SrBi₂Ta₂O₉ CAPACITOR NEAR ITS COERCIVE VOLTAGE: COMMENTS ON THE VERTICAL LOOP FLANK

The line under comment:
“A capacitor with a vertical loop flank at Vc, driven by V > Vc through a resistance R, switches at the plateau current (V − Vc)/R and needs t₀ = 2PsAR/(V − Vc), apart from linear capacitor charging.”

[1] At “capacitor”: what is counted where

The capacitor has area A and carries the charge Q = AP + Cv. Here v is the voltage across it, P is the switchable polarisation, which runs from −Ps to +Ps, and C is a constant linear capacitance. The source steps from 0 to V at t = 0, when P = −Ps and v = 0. The current is positive when it raises Q. Leakage is set to zero, and R contains the whole series resistance.

[2] At “plateau current”: where the assumption enters

Kirchhoff's voltage law gives V = R dQ/dt + v, hence

dt = R dQ/(V − v).

Switching moves the charge 2PsA. If the flank is vertical, v stays at Vc while this charge flows. The factor 1/(V − v) is then constant and leaves the integral, which gives t₀. The plateau and the simple quotient therefore rest on the same premise: every part of the film switches at one capacitor voltage.

[3] At “vertical”: dropping the word

Let s be the switched fraction, so that P = −Ps + 2Ps s. Let vc(s) be the capacitor voltage needed to reach s on the rising branch. It is positive, continuous and non-decreasing, and it does not depend on the switching rate. If V > vc(1), integration from the voltage step to complete switching gives

t_end = 2PsAR ∫₀¹ ds/(V − vc(s)) + RC ln[V/(V − vc(1))].

The first term, called T below, replaces t₀. The second is the linear charging. Since the derivation uses vc(s) alone, it does not matter whether the slope comes from a spread of local coercive voltages or from another rate-independent cause.

[4] At “Vc”: which voltage of a sloping flank is meant?

Write ⟨…⟩ for the average over s from 0 to 1, and define Vc = ⟨vc⟩. If the falling branch is the mirror image of the rising one, each branch contributes 2PsVc to the loop integral ∮v dP. Therefore

Vc = ∮v dP/(4Ps).

This mean can differ from the voltage Vh at which P = 0. Take vc(s) = Vh + b(4s² − 1) with 0 < b < Vh. At s = 1/2 this equals Vh, but its mean is Vh + b/3. Putting Vh into the formula for t₀ then leaves a relative error that begins with b/[3(V − Vh)], which is of first order in the width. The mean removes that term, as the next comment shows.

[5] At “needs t₀”: the first correction

Let r(s) = [vc(s) − Vc]/(V − Vc). Then ⟨r⟩ = 0 and r < 1. The identity

1/(1 − r) = 1 + r + r²/(1 − r)

gives, after averaging,

T/t₀ = 1 + ⟨r²/(1 − r)⟩.

The last average is positive for any flank that is not vertical. At a fixed mean coercive voltage, a slope therefore lengthens the polarisation part of the switching time. To lowest order in the width, 1 − r is replaced by 1:

T ≈ t₀[1 + σ²/(V − Vc)²], with σ² = ⟨(vc − Vc)²⟩.

The correction is quadratic in the width of the flank and inversely quadratic in the overdrive V − Vc. This is how the assumption becomes critical near the coercive voltage: the same loop gives a larger relative correction as the overdrive shrinks.

[6] At the same place: a flank for which the integral closes

Take a straight flank from Vc − w to Vc + w, so that vc(s) = Vc + w(2s − 1), and define x = w/(V − Vc). Then σ² = w²/3. For x < 1 the integral is

T = t₀ artanh(x)/x = t₀(1 + x²/3 + x⁴/5 + x⁶/7 + …).

The term x²/3 is the first correction of comment 5. All coefficients are positive, so the leading term underestimates the excess of this flank.

[7] Why does the linear term cancel?

Divide the polarisation part of the time at s = 1/2. In units of t₀/2, the two halves take

first half: ln(1 + x)/x = 1 − x/2 + x²/3 − …
second half: −ln(1 − x)/x = 1 + x/2 + x²/3 + …

The first half is faster because the capacitor voltage is below Vc and more voltage is left across R. The second half is slower for the opposite reason. The linear terms cancel in the sum, and the quadratic terms add.

[8] At “plateau”: what the current does instead

On the straight flank the charge obeys dQ/dv = PsA/w + C, which is constant. The switching capacitor therefore acts as a larger linear capacitor, with time constant

τ = R(PsA/w + C).

With t′ counted from entry into the flank, V − v = (V − Vc + w) exp(−t′/τ). The current is this voltage divided by R. It decays from (V − Vc + w)/R to (V − Vc − w)/R, in the ratio (1 + x)/(1 − x). As w → 0 both end values tend to (V − Vc)/R, and the plateau returns.

[9] At “SrBi₂Ta₂O₉”: the model capacitor

The following values are assumed for a model capacitor of this kind, and the results belong to the model.

Polarisation: Ps = 0.1 C/m²
Area: A = 10⁻¹⁰ m²
Series resistance: R = 1000 Ω
Linear capacitance per area: C/A = 0.01 C/(V m²)
Mean coercive voltage: Vc = 1.0 V
Half-width of the straight flank: w = 0.2 V

The drive is set to V = 1.3 V, so the overdrive is 0.300 V and x = 0.667. The vertical flank gives t₀ = 66.7 ns. The first correction adds 9.88 ns, or 14.8 % of t₀. The closed form gives T = 80.5 ns, an excess of 20.7 %. The difference between the two percentages is the sum of the terms from x⁴/5 onward. During switching the current falls by a factor of 5.

[10] How the size changes with drive

The same model at four drive voltages:

V = 1.25 V: t₀ = 80 ns; first correction 21.3 %; full excess 37.3 %
V = 1.3 V: t₀ = 66.7 ns; first correction 14.8 %; full excess 20.7 %
V = 1.5 V: t₀ = 40 ns; first correction 5.33 %; full excess 5.91 %
V = 2.0 V: t₀ = 20 ns; first correction 1.33 %; full excess 1.37 %

To keep the full excess below 10 %, solve artanh(x)/x = 1 + 0.1. The root is x = 0.503. Because the series increases with x, the drive must exceed Vc + w/x = 1.40 V.

[11] At “apart from linear capacitor charging”: this part changes too

With a vertical flank, linear charging takes RC ln[V/(V − Vc)]. With the straight flank, the capacitor must reach Vc + w before switching is complete, and the linear part becomes RC ln[V/(V − Vc − w)]. The difference is

−RC ln(1 − x) = RC(x + x²/2 + …).

At V = 1.3 V this adds 1.10 ns, which is less than the polarisation excess T − t₀ = 13.8 ns. The order of the two effects depends on the width, because the linear part starts with x and the polarisation part with x². Their leading terms are equal at x = 3RC/t₀, which for this drive means a half-width of 0.0135 V. On a narrower flank, the leading linear-charging term is the larger one.

[12] If the pulse lasts exactly t₀

Set C = 0 for this comment, so that switching begins with the pulse. The exponential of comment 8 then gives the switched fraction at t₀:

s(t₀) = (1 + x)[1 − exp(−2x)]/(2x) = 1 − x²/3 + …

The first correction to the time thus reappears as the unswitched fraction. At V = 1.3 V, the closed expression leaves 7.95 % of the film unswitched. A pulse designed from the vertical loop ends too early for complete switching.

[13] At “V > Vc”: the condition changes as well

As V falls towards Vc + w, x tends to 1 and T grows without bound, logarithmically. The vertical-flank formula stays finite there and gives 2PsAR/w = 100 ns. For the straight flank, complete switching in a finite time requires V > Vc + w.

The drive voltage V is varied in the figure, which shows the polarisation part of the switching time for the model capacitor of comment 9, with Vc = 1.0 V and w = 0.2 V held fixed. At high drive the three curves lie close together. Towards Vc + w = 1.2 V the full T climbs steeply away from the other two, and the first correction covers only a small part of the gap between T and t₀.

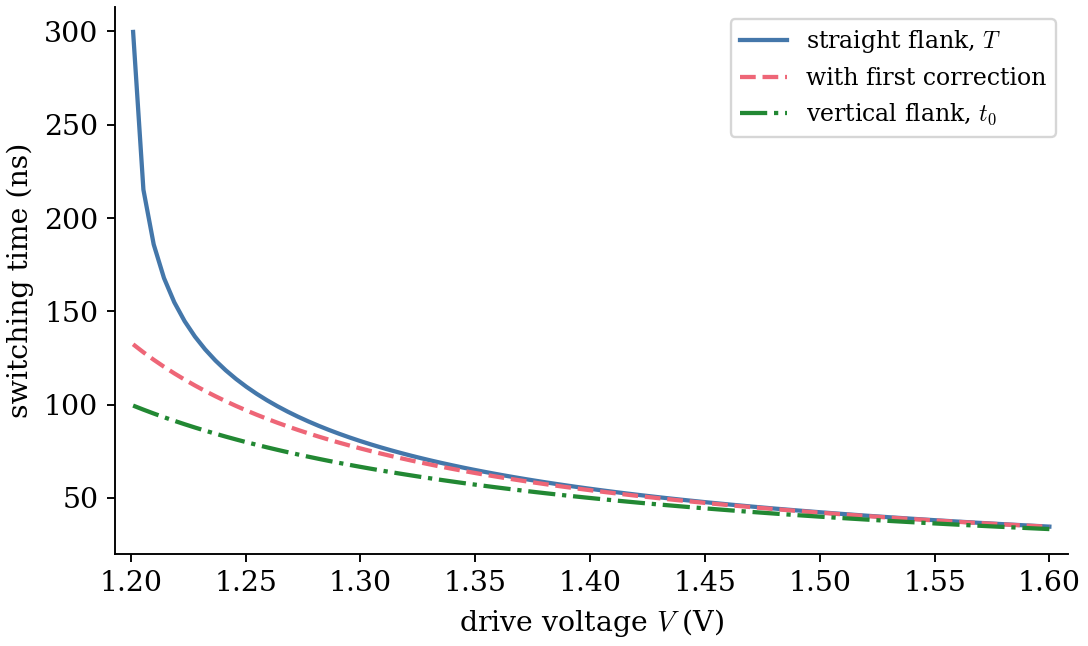

Now let V lie between Vc − w and Vc + w. The current vanishes as v approaches V, and switching tends to the fraction

s∞ = (V − Vc + w)/(2w).

At V = 1.1 V the vertical loop predicts complete switching in 200 ns. The sloping loop approaches a switched fraction of 0.750, with time constant τ = 51 ns. A longer pulse at this voltage cannot complete the switching. The correction has become a change of final state, which no factor multiplying t₀ can represent.

[14] The line, with its premise restored

For a rate-independent flank of mean Vc and variance σ², with V above the top of the flank, the polarisation part of the switching time is

T = [2PsAR/(V − Vc)] × [1 + σ²/(V − Vc)² + higher orders].

The vertical loop is the case σ = 0. For a sloping loop, the overdrive has to be compared with the width of the flank before t₀ is used.